Bell-shaped magnetic lens: paraxial rays and asymptotic focal length

Premises and conventions

I take a static, axially symmetric magnetic lens with axial field B(z) = B₀/(1 + (z/a)²) along the whole axis and no electric field inside it. Then a is the half-width at half maximum. Electrons have charge −e and rest mass m, and have been accelerated through a voltage U. From (eU + mc²)² = p²c² + m²c⁴ the momentum obeys

p² = 2emV, with V = U[1 + eU/(2mc²)].

So V below is the relativistically corrected voltage.

A ray that arrives parallel to the axis from z = −∞ has zero canonical angular momentum. To lowest order in r this gives γm r²θ̇ = eBr²/2, so θ̇ = eB/(2γm). The radial equation γm(r̈ − rθ̇²) = −e r θ̇ B becomes r̈ = −θ̇² r. To the same order the axial speed is constant, p = γm ż, and with primes for d/dz

r″ + [eB/(2p)]² r = 0.

I set ζ = z/a, k = eB₀a/(2p) and w = √(1 + k²), with k² > 0. Then

r_ζζ + k² r/(1 + ζ²)² = 0.   (1)

The ray I follow has r → r₀ and r′ → 0 at z → −∞. The asymptotic focal length is defined by f = −r₀/r′(+∞), positive for a ray that leaves with slope opposite in sign to r₀. The claim to derive is

f = −wa/sin(πw), with f → 2a/(πk²) as k² → 0.

Route 1: an angle that turns the lens into an oscillator

I put ζ = cot φ, with φ running from π at z = −∞ down to 0 at z = +∞, and r = u(φ)/sin φ. Since dφ/dζ = −sin²φ,

r_ζ = u cos φ − u_φ sin φ,
r_ζζ = −sin²φ · d/dφ(u cos φ − u_φ sin φ) = sin³φ (u_φφ + u).

The field term in (1) is k² sin⁴φ · u/sin φ = k² sin³φ · u. Dividing by sin³φ leaves

u_φφ + w²u = 0.

The general solution of (1) is therefore

r = [C₁ sin(wφ) + C₂ cos(wφ)]/sin φ.

For r to stay finite at φ → π, u must vanish there. The limit r → r₀ then fixes the amplitude:

r = r₀ sin(w(π − φ))/(w sin φ).   (2)

The expression for r_ζ gives zero slope at φ = π, as required. At φ = 0 it gives r_ζ = u(0) = r₀ sin(πw)/w. Hence

r′(+∞) = r₀ sin(πw)/(wa), and f = −wa/sin(πw).

For small k², w = 1 + k²/2 + O(k⁴), so sin(πw) = −πk²/2 + O(k⁴) and f → 2a/(πk²).

Route 2: a power series and Euler's sine product

I start again from (1), without the angle and without the closed ray (2). The algebraic variable x = ζ/√(1 + ζ²) maps the axis onto −1 < x < 1. With 1 + ζ² = 1/(1 − x²) and dx/dζ = (1 − x²)^(3/2), equation (1) becomes

(1 − x²) r_xx − 3x r_x + k² r = 0.

With t = (1 + x)/2 this reads

t(1 − t) r_tt + (3/2 − 3t) r_t + k² r = 0.   (3)

The entrance is t = 0. A leading power tˢ requires s(s − 1) + 3s/2 = 0, so s = 0 or s = −1/2. Near the entrance t ≈ 1/(4ζ²), so the power −1/2 grows as |ζ| and describes a ray with non-zero incoming slope. The parallel ray is the series with s = 0:

r = r₀ Σ cₙtⁿ, c₀ = 1, n = 0, 1, 2, …

Collecting tⁿ in (3) gives

(n + 1)(n + 3/2) cₙ₊₁ = (n² + 2n − k²) cₙ = [(n + 1)² − w²] cₙ.

Iterating, I can split the coefficient into two products over j = 1 … n:

cₙ = dₙ ∏(1 − w²/j²), dₙ = ∏ j/(j + 1/2), d₀ = 1.

Euler's sine product gives the limit of the first factor:

cₙ/dₙ → P = sin(πw)/(πw).

For the sum with dₙ alone, let h(y) = arcsin y/√(1 − y²). It satisfies (1 − y²)h_y = 1 + yh and h(0) = 0. Inserting h = Σ dₙy²ⁿ⁺¹ gives (2n + 1)dₙ = 2n dₙ₋₁, which is the recursion of the product above. With y = √t,

Σ dₙtⁿ = arcsin(√t)/√(t(1 − t)) → (π/2)(1 − t)^(−1/2) as t → 1.

This sum diverges at t = 1 and its terms are positive. Beyond some index N, cₙ differs from P dₙ by less than εdₙ; the terms up to N contribute a bounded amount. So the ratio Σcₙtⁿ/Σdₙtⁿ tends to P, and

r/[r₀(1 − t)^(−1/2)] → πP/2.

At the exit 1 − t = (1 − x)/2 ≈ 1/(4ζ²), so (1 − t)^(−1/2) ≈ 2ζ and r/ζ → r₀πP. By (1), r_ζζ then falls at least as fast as ζ⁻³, so r_ζ has a limit, and that limit equals the limit of r/ζ. Therefore

r′(+∞) = r₀πP/a = r₀ sin(πw)/(wa),

and again f = −wa/sin(πw).

The weak lens follows from the product itself. Its j = 1 factor is 1 − w² = −k², while the remaining factors tend to ∏(1 − 1/j²) over j ≥ 2, which telescopes to 1/2. So P → −k²/2 to first order in k², and f → 2a/(πk²).

The strong objective at 100 kV

I set k² = 2 and use an assumed half-width a = 3 mm. The corrected voltage is V = 110 kV, and the required peak field is

B₀ = 2pk/(ea) = 1.05 T.

With w = 1.732, the asymptotic focal length is

f = 2.32 a = 6.97 mm.

The weak-lens expression at the same k² would give 0.955 mm, smaller by a factor of 7.30.

The focal length f belongs to the exit asymptote. Expanding (2) at φ → 0 gives that line as

r = r₀[ζ sin(πw)/w − cos(πw)],

which meets the axis at z_F = aw cot(πw) = −4.64 mm, before the lens centre. The ray itself crosses where w(π − φ) = π. For 1 < w < 2 this is its one crossing, at

z_c = −a cot(π/w) = 0.744 mm,

after the centre and inside the half-width. There r_ζ = −r₀ sin(π/w), so a target plane placed at z_c sees the focal length defined by the local slope,

g = −r₀/r′(z_c) = a/sin(π/w) = 3.09 mm.

The two lengths differ because the field beyond z_c goes on bending the ray. For focusing onto a target immersed at z_c, I therefore use z_c and g; for a field-free image space, I use z_F and f.

The ray height r/r₀ is plotted against z for k² = 2 and a = 3 mm, together with the exit asymptote extended back through the lens. The ray meets the axis at z_c, after the lens centre, whereas the asymptote meets it at z_F, before the centre. Beyond z_c the ray becomes less steep and approaches the asymptote, which is why f is longer than g.

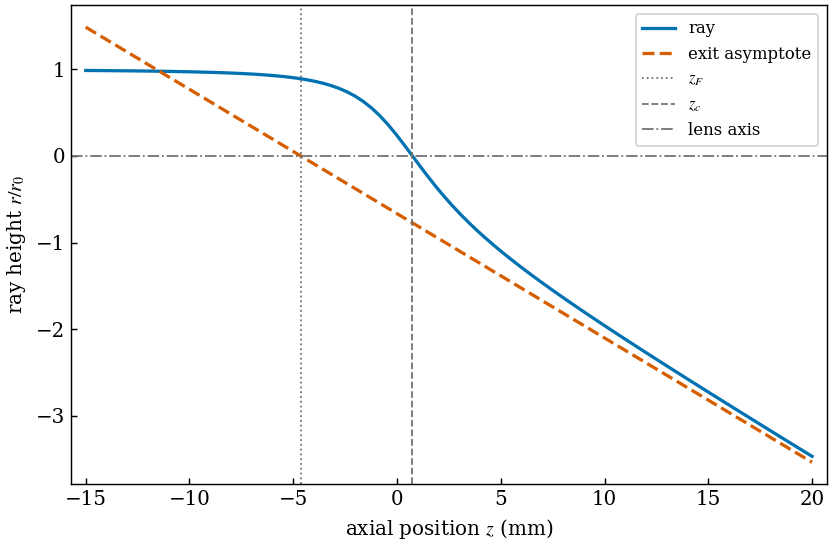

What each route assumes

Both routes assume the premises that led to (1): axial symmetry, a static bell-shaped field on the whole axis, constant electron momentum, and terms linear in the distance from the axis. Neither assumes a weak lens. Both give a finite f when w is not an integer. At w = 2, 3, … the exit slope vanishes, so a parallel ray leaves parallel and f is infinite.

Route 1 assumes in addition the general solution of the constant-coefficient oscillator. It yields every solution of (1) in closed form, including the position and slope inside the field that I used for z_c and g.

Route 2 assumes the power-series solution at a regular singular point and Euler's sine product; the comparison of the two series is proved above. It obtains the exit slope from the late coefficients, without a closed form for the ray.